# Appendix A. Optimum cleaning force between residue and pattern damage

## A.1 Premises and conventions

A patterned area carries $N_p$ adhering particles and $N_d$ pattern elements, such as segments of dielectric line. A cleaning step exerts a mechanical force on both. We seek the force that minimizes the expected cost of the particles left behind plus that of the elements damaged. The derivation rests on five premises.

**P1. One force variable.** The strength of the step is described by the lateral force $F$ on each particle. Each pattern element carries at the same time the load $gF$, where the load ratio $g>0$ does not depend on $F$.

**P2. Thresholds.** A particle leaves if $F$ reaches its removal threshold $F_r$ and stays otherwise. An element is damaged if $F$ reaches its damage threshold $F_d$, which is its breaking load divided by $g$. Both thresholds are thus measured on the scale of $F$. They do not change during the step, removed particles do not return, and damaged elements create no new particles.

**P3. Lognormal statistics of equal width.** With a fixed reference force $F_0$, the variables $\ln(F_r/F_0)$ and $\ln(F_d/F_0)$ are normally distributed. Their means are $m_1$ and $m_2$, with $m_1<m_2$, and they have the same standard deviation $s>0$, called the log-width.

**P4. Additive cost.** Each remaining particle costs $C_p$ and each damaged element costs $C_d$. The costs add, and $C_p$, $C_d$, $N_p$ and $N_d$ are positive and independent of $F$.

**P5. Free choice of force.** The force may be set to any positive value.

All logarithms are natural. The mean of a normal variable is also its median, and the logarithm preserves order, so $m_1$ and $m_2$ are the log-medians. The median thresholds are $F_1=F_0e^{m_1}$ and $F_2=F_0e^{m_2}$. The applied force is represented by $x=\ln(F/F_0)$, which increases with $F$ and covers the whole real line by P5. Minimizing over $F$ is therefore the same as minimizing over $x$.

The standard normal density and its distribution function are

$$
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\int_{-\infty}^{z}\varphi(t)\,dt=\frac12\operatorname{erfc}\left(-\frac{z}{\sqrt2}\right). \tag{A1}
$$

Hence $\Phi'=\varphi$, and because $\varphi$ is even, $1-\Phi(z)=\Phi(-z)$.

## A.2 The expected cost

By P3 the two logarithmic thresholds have the probability densities

$$
p_i(y)=\frac1s\,\varphi\left(\frac{y-m_i}{s}\right),\qquad i=1,2. \tag{A2}
$$

Let $z_i=(x-m_i)/s$ be the distance of the applied force from each median, counted in log-widths. By P2 a particle stays when its logarithmic threshold lies above $x$, and an element is damaged when its logarithmic threshold lies at or below $x$. The substitution $t=(y-m_i)/s$ gives the probabilities of these two events:

$$
R(x)=\int_x^{\infty}p_1\,dy=\Phi(-z_1),\qquad D(x)=\int_{-\infty}^{x}p_2\,dy=\Phi(z_2). \tag{A3}
$$

Assign to each particle a variable that equals 1 if it stays and 0 if it leaves. This variable has the expectation $R$. The expectation of a sum is the sum of the expectations, whether or not the terms are independent, so the expected number of remaining particles is $N_pR$. The same argument gives $N_dD$ for the expected number of damaged elements. Thus $R$ is the expected residual fraction and $D$ the expected damaged fraction. By P4 the expected cost is

$$
K(x)=A\,\Phi(-z_1)+B\,\Phi(z_2),\qquad A=C_pN_p,\quad B=C_dN_d. \tag{A4}
$$

As $x\to-\infty$, $R\to1$ and $D\to0$, so $K\to A$: the weight $A$ is the cost of leaving every particle in place. As $x\to+\infty$, $R\to0$ and $D\to1$, so $K\to B$: the weight $B$ is the cost of damaging every element.

We abbreviate

$$
\bar m=\frac{m_1+m_2}{2},\qquad \Delta=m_2-m_1,\qquad q=\frac{\Delta}{s},\qquad \lambda=\ln\frac AB. \tag{A5}
$$

The separation $q$ is the distance between the log-medians in log-widths and is positive by P3. The logarithmic weight ratio $\lambda$ may have either sign.

## A.3 The stationary point

Both $z_1$ and $z_2$ have the derivative $1/s$ with respect to $x$. The chain rule applied to (A4), with $\varphi(-z_1)=\varphi(z_1)$, gives

$$
K'(x)=\frac{B\,\varphi(z_2)-A\,\varphi(z_1)}{s}=B\,p_2(x)-A\,p_1(x). \tag{A6}
$$

The first term is the cost added by new damage per unit increase of $x$, and the second is the cost saved by further removal. At a stationary point the two are equal. Since $Ap_1$ is positive at every finite $x$, it can be factored out:

$$
K'(x)=A\,p_1(x)\left[e^{L(x)}-1\right],\qquad L(x)=\ln\frac{B\,p_2(x)}{A\,p_1(x)}.
$$

The stationary points are the zeros of $L$. The two densities share the prefactor $1/(s\sqrt{2\pi})$, which cancels in their ratio and leaves

$$
L=\frac{z_1^2-z_2^2}{2}-\lambda=\frac{(z_1-z_2)(z_1+z_2)}{2}-\lambda .
$$

From the definition of the $z_i$, their difference is $z_1-z_2=\Delta/s$ and their sum is $z_1+z_2=2(x-\bar m)/s$. The difference is independent of $x$ because the two widths are equal. Consequently $L$ is linear in $x$:

$$
L(x)=\frac{\Delta}{s^2}\,(x-\bar m)-\lambda. \tag{A7}
$$

Its slope is not zero, so it has a single root, $x^*=\bar m+s^2\lambda/\Delta$. Written in the original quantities, with $F^*=F_0e^{x^*}$, this is

$$
\boxed{\;\ln\frac{F^*}{F_0}=\frac{m_1+m_2}{2}+\frac{s^2}{m_2-m_1}\,\ln\frac{C_pN_p}{C_dN_d}\;} \tag{A8}
$$

## A.4 Proof that the stationary point is the global minimum

In terms of its root, (A7) reads $L=\Delta(x-x^*)/s^2$. The derivative of the cost is then

$$
K'(x)=A\,p_1(x)\left\{\exp\left[\frac{\Delta\,(x-x^*)}{s^2}\right]-1\right\}. \tag{A9}
$$

Because $\Delta>0$, the expression in braces is negative for $x<x^*$ and positive for $x>x^*$. The cost therefore falls strictly from its limit $A$ up to the point $x^*$, and rises strictly from there towards its limit $B$. Under P1–P5, (A8) is thus the unique global minimum, and the minimum cost $K^*=K(x^*)$ obeys

$$
K^*<\min(A,B). \tag{A10}
$$

The order of the medians enters through the sign of $\Delta$. For $\Delta<0$ the signs in (A9) would be interchanged, and the stationary point would be the maximum of the cost.

To express the result in forces, note that $F_0e^{\bar m}=\sqrt{F_1F_2}$ and $\Delta=\ln(F_2/F_1)$. Exponentiating (A8) gives

$$
F^*=\sqrt{F_1F_2}\,\left(\frac{C_pN_p}{C_dN_d}\right)^{\nu},\qquad \nu=\frac{s^2}{\ln(F_2/F_1)}. \tag{A11}
$$

The reference force has dropped out, so the optimum does not depend on the unit in which forces are expressed. Three further consequences follow.

1. The costs and counts enter through the single ratio $A/B$. Multiplying both counts by the same factor, as when a larger area of the same pattern and contamination is cleaned, leaves $F^*$ unchanged.
2. For $A=B$ the optimum is the geometric mean of the two medians, whatever the width. Since $\nu>0$, it lies below that mean for $B>A$ and above it for $A>B$. At fixed medians and weights it approaches the geometric mean as $s\to0$.
3. The optimum lies between the medians when $|x^*-\bar m|<\Delta/2$. Inserting $x^*-\bar m=s^2\lambda/\Delta$ turns this condition into $|\lambda|<q^2/2$. For $\lambda<-q^2/2$ the optimum lies below $F_1$ and leaves more than half of the particles in place. For $\lambda>q^2/2$ it lies above $F_2$ and damages more than half of the elements.

## A.5 The cost at the optimum

Subtracting $m_1$ or $m_2$ from $x^*$ and dividing by $s$ gives

$$
z_1^*=\frac q2+\frac\lambda q,\qquad z_2^*=-\frac q2+\frac\lambda q. \tag{A12}
$$

With these values (A4) becomes

$$
K^*=A\,\Phi\left(-\frac q2-\frac\lambda q\right)+B\,\Phi\left(-\frac q2+\frac\lambda q\right). \tag{A13}
$$

At given weights, the medians and the width affect the minimum cost through the separation $q$ alone. Halving $s$ has the same effect on $K^*$ as doubling $\Delta$.

To find the direction of this effect, square (A12). The result is $q^2/4\pm\lambda+\lambda^2/q^2$, with the upper sign for $z_1^*$. Since $Ae^{-\lambda/2}=Be^{\lambda/2}=\sqrt{AB}$, the two weighted densities have the common value

$$
H\equiv A\,\varphi(z_1^*)=B\,\varphi(z_2^*)=\sqrt{\frac{AB}{2\pi}}\,\exp\left(-\frac{q^2}{8}-\frac{\lambda^2}{2q^2}\right). \tag{A14}
$$

Differentiating (A13) at fixed $A$ and $B$, and using (A14) in both terms, we obtain

$$
\frac{\partial K^*}{\partial q}=H\left(-\frac12+\frac{\lambda}{q^2}\right)+H\left(-\frac12-\frac{\lambda}{q^2}\right)=-H<0. \tag{A15}
$$

The minimum cost decreases strictly as the separation grows, for either sign of $\lambda$.

A bound in elementary functions follows from the integral form (A3). By (A6) and (A9), $Bp_2$ is the smaller of the two weighted densities below $x^*$, and $Ap_1$ is the smaller above $x^*$. The minimum cost is therefore the area of their overlap:

$$
K^*=\int_{-\infty}^{x^*}Bp_2\,dy+\int_{x^*}^{\infty}Ap_1\,dy=\int_{-\infty}^{\infty}\min(Ap_1,Bp_2)\,dy. \tag{A16}
$$

The smaller of two positive numbers does not exceed their geometric mean, so the integrand is at most $\sqrt{AB\,p_1p_2}$. Completing the square,

$$
(y-m_1)^2+(y-m_2)^2=2(y-\bar m)^2+\frac{\Delta^2}{2},
$$

shows that $\sqrt{p_1p_2}$ equals $e^{-q^2/8}$ times a normal density with mean $\bar m$ and standard deviation $s$. That density integrates to 1, and hence

$$
K^*\le\sqrt{AB}\;e^{-q^2/8}. \tag{A17}
$$

For a target cost $K_t<\sqrt{AB}$, a separation with $q^2\ge8\ln(\sqrt{AB}/K_t)$ is thus sufficient to ensure $K^*\le K_t$.

## A.6 The cost of missing the optimum

Let the force be set $u$ log-widths away from the optimum, so that $x=x^*+su$ and $z_i=z_i^*+u$. Define the excess cost $E(u)=K(x^*+su)-K^*$. By (A6),

$$
\frac{dE}{du}=B\,\varphi(z_2^*+u)-A\,\varphi(z_1^*+u).
$$

Definition (A1) implies $\varphi(z+u)=\varphi(z)\,e^{-zu-u^2/2}$. With (A14), both terms then contain the factor $He^{-u^2/2}$. With (A12), the remaining difference is $e^{-z_2^*u}-e^{-z_1^*u}=2e^{-\lambda u/q}\sinh(qu/2)$. Integrating from $E(0)=0$ gives

$$
E(u)=2H\int_0^u e^{-\lambda v/q-v^2/2}\,\sinh\frac{qv}{2}\,dv. \tag{A18}
$$

For small $v$, twice the integrand is $qv-\lambda v^2+O(v^3)$, so that

$$
E(u)=H\left(\frac q2\,u^2-\frac\lambda3\,u^3\right)+O(u^4). \tag{A19}
$$

The curvature at the minimum is accordingly $K''(x^*)=Hq/s^2$.

The cubic term makes the minimum asymmetric unless $\lambda=0$. To compare the two sides at finite distance, replace $v$ by $-v$ in the integral for $E(-u)$ and subtract the result from (A18):

$$
E(u)-E(-u)=-4H\int_0^u e^{-v^2/2}\,\sinh\frac{qv}{2}\,\sinh\frac{\lambda v}{q}\,dv. \tag{A20}
$$

For $u>0$ the integral has the sign of $\lambda$. When damage carries the larger weight, $\lambda<0$, exceeding $F^*$ by a given factor therefore costs more than falling short of it by the same factor. When residue carries the larger weight, the order is reversed.

Define the process window as the set of forces for which $K\le(1+\varepsilon)K^*$, with a tolerance $\varepsilon>0$ such that $(1+\varepsilon)K^*<\min(A,B)$. By (A10) such a tolerance exists. The cost is continuous and strictly monotonic on each side of $x^*$, with limits $A$ and $B$, so the equation

$$
K(x_\pm)=(1+\varepsilon)K^* \tag{A21}
$$

has one root $x_-$ below $x^*$ and one root $x_+$ above it. The window is the interval between them. For $\lambda<0$, (A20) places the upper edge closer to $x^*$ than the lower edge. Keeping the quadratic term of (A19) and setting it equal to $\varepsilon K^*$ gives the half-width in $x$ to leading order in $\varepsilon$:

$$
b=s\,\sqrt{\frac{2\varepsilon K^*}{Hq}}. \tag{A22}
$$

## A.7 Scatter in the applied force

Premise P1 can be widened to a force that varies from place to place. Let a particle feel the force $Fe^{\xi}$ and an element the load $gFe^{\xi}$. Take $\xi$ to be normally distributed with mean zero and standard deviation $s_F$, the same for both populations, and independent of the threshold of the object on which it acts. The variable $F$ now denotes the median force, and P2 applies to the local force.

A particle stays when $\ln(F_r/F_0)-\xi>x$, and an element is damaged when $\ln(F_d/F_0)-\xi\le x$. The difference of two independent normal variables is normal, with the difference of their means and the sum of their variances. The left-hand sides of the two conditions thus have the means $m_1$ and $m_2$ and the common width

$$
s_{\mathrm{eff}}=\sqrt{s^2+s_F^2}. \tag{A23}
$$

They take the place of the logarithmic thresholds in (A3), so all subsequent results hold with $s$ replaced by $s_{\mathrm{eff}}$. Section A.2 required no independence between different objects, so this conclusion is the same whether each object has its own $\xi$ or all share one value. By (A8) the optimum moves to

$$
x^*_{\mathrm{eff}}=x^*+\frac{s_F^2\,\lambda}{\Delta}. \tag{A24}
$$

For $\lambda\ne0$ this is farther from the midpoint $\bar m$. The separation falls to $\Delta/s_{\mathrm{eff}}$, and by (A15) the minimum cost rises.

## A.8 Illustration: titanium nitride debris near low-k lines

Consider a model of titanium nitride debris lying among free-standing low-k dielectric lines. All dimensions, strengths, widths, counts and costs in this section are assumed parameters. The results belong to the model and are not properties of either material.

**Removal threshold.** Each particle adheres over a circular contact of radius $a$. It slides off when the mean shear stress in the contact reaches the interfacial strength $\tau$, so that

$$
F_r=\pi a^2\tau. \tag{A25}
$$

An assumed radius of 10 nm and an assumed median strength of 5 MPa give a median removal threshold $F_1$ of 1.57 nN.

**Damage threshold.** Each line is divided into mechanically separate segments of length $\ell$, width $w$ and height $h$. A segment is treated as an Euler–Bernoulli cantilever clamped at its base. The load $gF$ acts across the line at its top edge and is spread evenly along $\ell$. The bending moment at the base is $M=gFh$, and the second moment of the base section is $I=\ell w^3/12$. The largest tensile stress, at the distance $w/2$ from the neutral plane, is $Mw/(2I)=6gFh/(\ell w^2)$. The segment breaks when this stress reaches the fracture strength $\sigma_f$, so that

$$
F_d=\frac{\ell w^2\sigma_f}{6gh}. \tag{A26}
$$

We assume a length of 200 nm, a width of 20 nm, a height of 60 nm, a load ratio of 2 and a median fracture strength of 300 MPa. The median damage threshold $F_2$ is then 33.3 nN.

**Statistics and weights.** The geometry is the same for all particles and for all segments, while $\tau$ and $\sigma_f$ are lognormal with a common assumed log-width $s$ of 0.35. Multiplying a variable by a constant shifts the mean of its logarithm and leaves the width unchanged. The thresholds (A25) and (A26) are therefore lognormal with the same width, and since $F_1<F_2$ they satisfy P3. The distance $\Delta$ between the log-medians is 3.05, and the separation $q$ is 8.73.

The cleaned area is assumed to hold 1000 particles and 1 × 10⁸ segments. The assumed costs, in an arbitrary common unit, are 0.1 for a remaining particle and 1 for a broken segment. The weights $A$ and $B$ are then 100 and 1.0 × 10⁸, and $\lambda$ is −13.8. Its magnitude is smaller than $q^2/2$, which is 38.1, so the optimum lies between the medians.

**Optimum.** With a reference force $F_0$ of 1 nN, the midpoint term of (A8) is 1.98 and the weight term is −0.554. Their sum $x^*$ is 1.43, which corresponds to an optimum force $F^*$ of **4.16 nN**. This is 0.575 times the geometric mean of the medians. The exponent $\nu$ in (A11) is 0.0401, so ten times as many segments, with the same debris, would multiply the optimum force by 0.912.

By (A12), $z_1^*$ is 2.78 and $z_2^*$ is −5.95. On average 2.71 particles remain and 0.137 segments break. The minimum cost (A13) is 0.407, below the bound of 7.31 given by (A17). Residue contributes 0.271 to it and damage the smaller amount 0.137: the condition $K'=0$ balances the slopes of the two contributions, while their values differ.

**Window.** For a tolerance $\varepsilon$ of 0.5, the roots of (A21) give the window edges in the table. The fractions and costs follow from (A3) and (A4).

| Choice of force | $F$ (nN) | Residual fraction $R$ | Damaged fraction $D$ | Cost $K$ |
|---|---|---|---|---|
| Lower window edge | 3.80 | 0.00584 | 2.71 × 10⁻¹⁰ | 0.611 |
| Optimum | 4.16 | 0.00271 | 1.37 × 10⁻⁹ | 0.407 |
| Upper window edge | 4.47 | 0.00141 | 4.70 × 10⁻⁹ | 0.611 |
| Geometric mean of medians | 7.24 | 6.38 × 10⁻⁶ | 6.38 × 10⁻⁶ | 638 |

In $x$, the lower edge lies 0.0908 below the optimum and the upper edge 0.0720 above it. The upper edge is the closer one, as (A20) requires for $\lambda<0$. The leading-order half-width (A22) is 0.0828, between these two distances. At the geometric mean both fractions equal $\Phi(-q/2)$, and the cost is 1570 times the minimum.

The applied force $F$ is varied in the plot, which shows the cost (A4) and its two contributions on logarithmic axes, with $s$ held at 0.35, $A$ at 100 and $B$ at 1.0 × 10⁸. Residue dominates at low force and damage at high force, and the minimum at 4.16 nN lies slightly below the force at which the two contributions cross. The horizontal line at 1.5 times $K^*$ cuts the total cost at the window edges, 3.80 and 4.47 nN, while the geometric mean of the medians lies far up the damage branch.

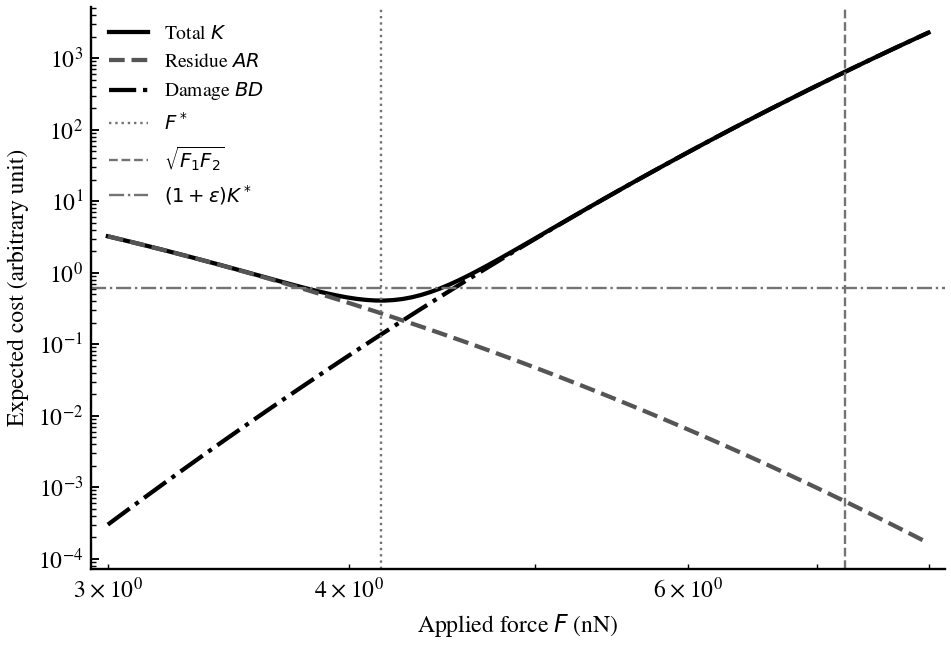

**Scatter.** If the applied force scatters with an assumed log-width $s_F$ of 0.2, the effective width (A23) is 0.403 and the separation falls to 7.58. By (A24) the optimum median force drops to 3.47 nN. The minimum cost rises to 3.46, which is 8.50 times its value for a uniform force.